# Semi-infinite square well: bound states and binding threshold

**Problem.** A particle of mass $m$ moves on the half-line $x>0$ in the potential

$$V(x)=\begin{cases}\infty, & x\le 0\\ -V_0, & 0<x<L\\ 0, & x>L\end{cases}\qquad V_0>0 .$$

(a) Derive the condition for bound states. (b) Find their number and the threshold for binding. (c) Find the binding energy just above a threshold. (d) Find the probability of the particle being beyond $x=L$. (e) Apply the results to a square-well model of H₂ on graphite.

**Premises and conventions.** The stationary states obey the non-relativistic Schrödinger equation $-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi$. The hard wall requires $\psi(0)=0$. Since the step at $x=L$ is finite, $\psi$ and $\psi'$ are continuous there. A bound state is a non-zero solution that is normalisable on $x>0$. Its binding energy is $B=-E$, measured from the potential at large $x$. Define

$$k_0=\frac{\sqrt{2mV_0}}{\hbar},\qquad z_0=k_0L,\qquad a_n=\left(n-\tfrac12\right)\pi,\quad n=1,2,3,\dots$$

## (a) Quantisation condition

**Energies $E\ge 0$ are excluded.** For $x>L$ the solutions are sinusoidal if $E>0$ and linear in $x$ if $E=0$. A non-zero function of either kind is not normalisable. If $\psi$ vanishes for $x>L$, continuity gives $\psi(L)=\psi'(L)=0$, and the linear second-order equation then gives $\psi=0$ inside as well.

**Energies $E\le -V_0$ are excluded.** Put $p=\sqrt{2m(-V_0-E)}/\hbar\ge0$. With $\psi(0)=0$, the inner solution is proportional to $\sinh px$, or to $x$ if $p=0$. Its ratio $\psi'/\psi$ at $L$ is $p\coth pL$ or $1/L$, which is positive. The normalisable outer solution is a decaying exponential, whose ratio is negative. The two cannot match.

**Energies $-V_0<E<0$.** Define the positive quantities

$$k=\frac{\sqrt{2m(V_0-B)}}{\hbar},\qquad \kappa=\frac{\sqrt{2mB}}{\hbar},\qquad k^2+\kappa^2=k_0^2. \tag{1}$$

The wall condition and normalisability leave

$$\psi=A\sin kx\quad(0<x<L),\qquad \psi=C\,e^{-\kappa(x-L)}\quad(x>L).$$

Continuity at $L$ gives

$$A\sin kL=C,\qquad Ak\cos kL=-\kappa C.$$

If $\sin kL$ were zero, the first equation would give $C=0$. The second would then give $A=0$, because $\cos kL=\pm1$. Hence $\sin kL\ne0$ for a bound state, and division yields

$$\boxed{k\cot kL=-\kappa}\tag{2}$$

Conversely, if (1) and (2) hold, the choice $C=A\sin kL$ satisfies both matching equations and gives a bound state.

## (b) Number of bound states and threshold

Let $z=kL$. The right side of (2) is negative, so $\cot z<0$. Therefore $z$ lies in one of the intervals $a_n<z<n\pi$, and we can write

$$z=a_n+\eta,\qquad 0<\eta<\frac{\pi}{2}.$$

Since $\cot(a_n+\eta)=-\tan\eta$, condition (2) becomes

$$\kappa L=z\tan\eta. \tag{3}$$

Inserting this in $z^2+(\kappa L)^2=z_0^2$ gives $z^2/\cos^2\eta=z_0^2$. Both $z$ and $\cos\eta$ are positive, so $z=z_0\cos\eta$, or

$$F_n(\eta)\equiv\frac{a_n+\eta}{\cos\eta}=z_0. \tag{4}$$

Every solution of (4) gives a solution of (1) and (2) through $k=z/L$ and (3), so the conditions are equivalent.

The derivative is

$$F_n'(\eta)=\frac{\cos\eta+(a_n+\eta)\sin\eta}{\cos^2\eta}>0 .$$

Thus $F_n$ rises strictly from $a_n$ at $\eta=0$ to infinity as $\eta\to\pi/2$. For each $n$ there is one solution $\eta_n$ if $z_0>a_n$, and none if $z_0\le a_n$. Solutions with different $n$ have $z$ in disjoint intervals and hence different energies.

The lowest threshold is $a_1=\pi/2$. Binding therefore requires

$$\boxed{k_0L>\frac{\pi}{2}\quad\Longleftrightarrow\quad V_0>\frac{\pi^2\hbar^2}{8mL^2}}\tag{5}$$

The number $N$ of bound states is the number of positive integers $n$ with $n<z_0/\pi+\tfrac12$. Away from the thresholds, $z_0\ne a_n$, this is

$$\boxed{N=\left\lfloor\frac{k_0L}{\pi}+\frac12\right\rfloor}\tag{6}$$

At $z_0=a_n$ the number is $n-1$: the $n$th solution has $\kappa=0$ and is constant for $x>L$, so it is not normalisable. The form $N=\lceil k_0L/\pi-\tfrac12\rceil$ covers both cases.

Equations (3) and $z=z_0\cos\eta$ also give $\kappa/k_0=\sin\eta$. Since $B/V_0=\kappa^2/k_0^2$,

$$B_n=V_0\sin^2\eta_n. \tag{7}$$

The plot below shows $B_n/V_0$ from (4) and (7) against $k_0L$ for the first three states, with the thresholds $a_n$ marked. Each binding energy starts from zero with a horizontal tangent at its threshold and then rises as the well becomes stronger. To the left of its threshold a curve is drawn at zero, although the state does not exist there.

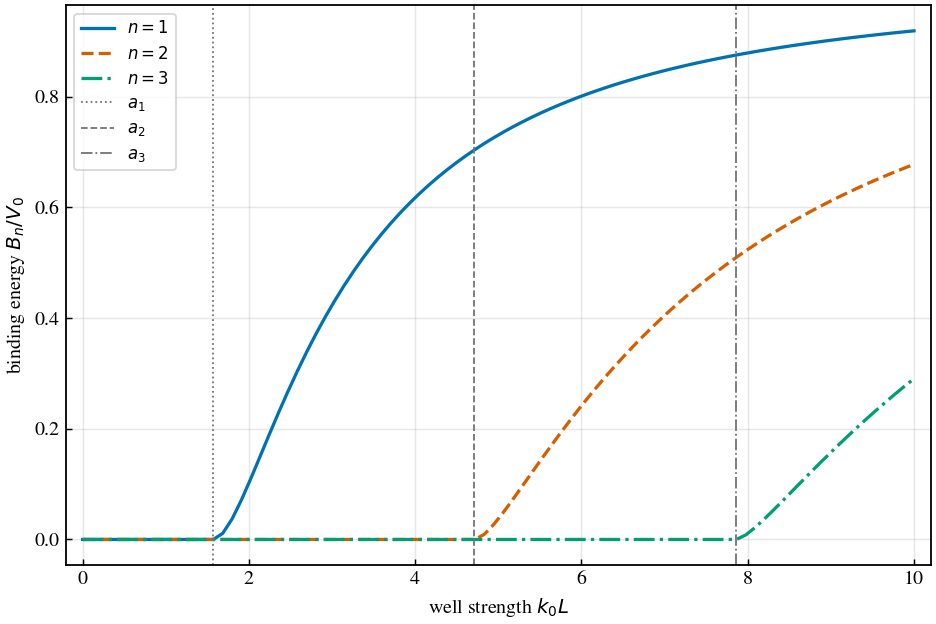

## (c) Binding energy just above a threshold

Let $z_0=a_n+\delta$ with $\delta>0$, and let $\delta\to0$ at fixed $n$. Because $F_n$ is continuous and strictly increasing with $F_n(0)=a_n$, the solution $\eta_n$ also tends to zero. From $1/\cos\eta=1+\eta^2/2+O(\eta^4)$, equation (4) becomes

$$\delta=\eta_n+\frac{a_n}{2}\eta_n^2+O(\eta_n^3).$$

At first order $\eta_n=\delta+O(\delta^2)$, so $\eta_n^2=\delta^2+O(\delta^3)$. Substitution in the quadratic term gives

$$\eta_n=\delta-\frac{a_n}{2}\delta^2+O(\delta^3).$$

Since $\sin^2\eta_n=\eta_n^2+O(\eta_n^4)$, equation (7) yields

$$\boxed{B_n=V_0\left[\delta^2-a_n\delta^3+O(\delta^4)\right]}\tag{8}$$

The leading binding energy is $V_0\delta^2$. The ratio of the next term to it is $-a_n\delta$, so the leading form requires $a_n\delta\ll1$.

The same law can be expressed through the depth at fixed $L$. The threshold depth is $V_n=a_n^2\hbar^2/(2mL^2)$. With $y=(V_0-V_n)/V_n$,

$$\delta=a_n\left(\sqrt{1+y}-1\right)=\frac{a_ny}{2}+O(y^2).$$

Therefore, to leading order,

$$B_n\simeq\frac{a_n^2}{4}\,\frac{(V_0-V_n)^2}{V_n}. \tag{9}$$

The binding energy starts quadratically in the excess depth.

## (d) Probability beyond the well

Equation (2) gives $1/\sin^2kL=1+\cot^2kL=k_0^2/k^2$, so $\sin^2kL=k^2/k_0^2$. The outer part of the norm is

$$I_{\rm out}=|A|^2\sin^2kL\int_L^\infty e^{-2\kappa(x-L)}\,dx=|A|^2\frac{k^2}{2\kappa k_0^2}.$$

For the inner part, use $\sin kL\cos kL=\sin^2kL\,\cot kL=-k\kappa/k_0^2$:

$$I_{\rm in}=|A|^2\left(\frac L2-\frac{\sin kL\cos kL}{2k}\right)=|A|^2\left(\frac L2+\frac{\kappa}{2k_0^2}\right).$$

With $k^2+\kappa^2=k_0^2$ the sum is

$$I_{\rm in}+I_{\rm out}=\frac{|A|^2}{2}\left(L+\frac1\kappa\right).$$

Division and $k/k_0=\cos\eta_n$ give

$$P_{\rm out}=\frac{\cos^2\eta_n}{1+\kappa L}. \tag{10}$$

As $\delta\to0$, both $\eta_n$ and $\kappa L$ tend to zero. Hence $P_{\rm out}\to1$, while the decay length $1/\kappa$ of the wavefunction diverges as $1/(k_0\delta)$.

## (e) Numerical illustration: H₂ on graphite

**Model.** The process gas H₂ meets a flat, rigid graphite surface. The coordinate $x$ is the height of the molecule's centre of mass above the hard wall. The potential depends on $x$ alone, so motion parallel to the surface separates; its kinetic energy is set to zero. The internal state of the molecule is held fixed.

The mass is 2.016 amu and the assumed well depth is 50 meV. The assumed width exceeds the threshold width of the third state by 0.1 percent. These choices define a model; the resulting energies belong to it and are not measured properties of graphite.

**Width and number of states.** The wave number is $k_0=$ 6.94 Å⁻¹. The third threshold lies at $L_3=a_3/k_0=$ 1.1309 Å, and the chosen width is $L=$ 1.1321 Å. Thus $k_0L=$ 7.8618, and (6) gives $N=$ 3. At this width, (5) requires a depth above 2.00 meV for the first bound state.

**Energies.** Solving (4) for each $n$ and using (7) and (10) gives:

| $n$ | $\eta_n$ | $B_n$ (meV) | $P_{\rm out}$ (percent) |
|---|---:|---:|---:|
| 1 | 1.21 | 43.7 | 1.50 |
| 2 | 0.795 | 25.5 | 7.42 |
| 3 | 0.00763 | 0.00291 | 94.3 |

**Threshold law.** For the third state $\delta=$ 0.00785 and $a_3\delta=$ 0.0617. The leading term $V_0\delta^2$ gives 0.00308 meV, which is 6.1 percent above the value from (4) and (7). Including the cubic term in (8) gives 0.00289 meV, which is closer to that value.

The decay length of the third state is $1/\kappa=$ 18.9 Å, larger than the well width. In this state the molecule is more likely to be found beyond the well than inside it.

**Result.** The model holds 3 bound states of motion normal to the surface, with binding energies of 43.7 meV, 25.5 meV and 0.00291 meV.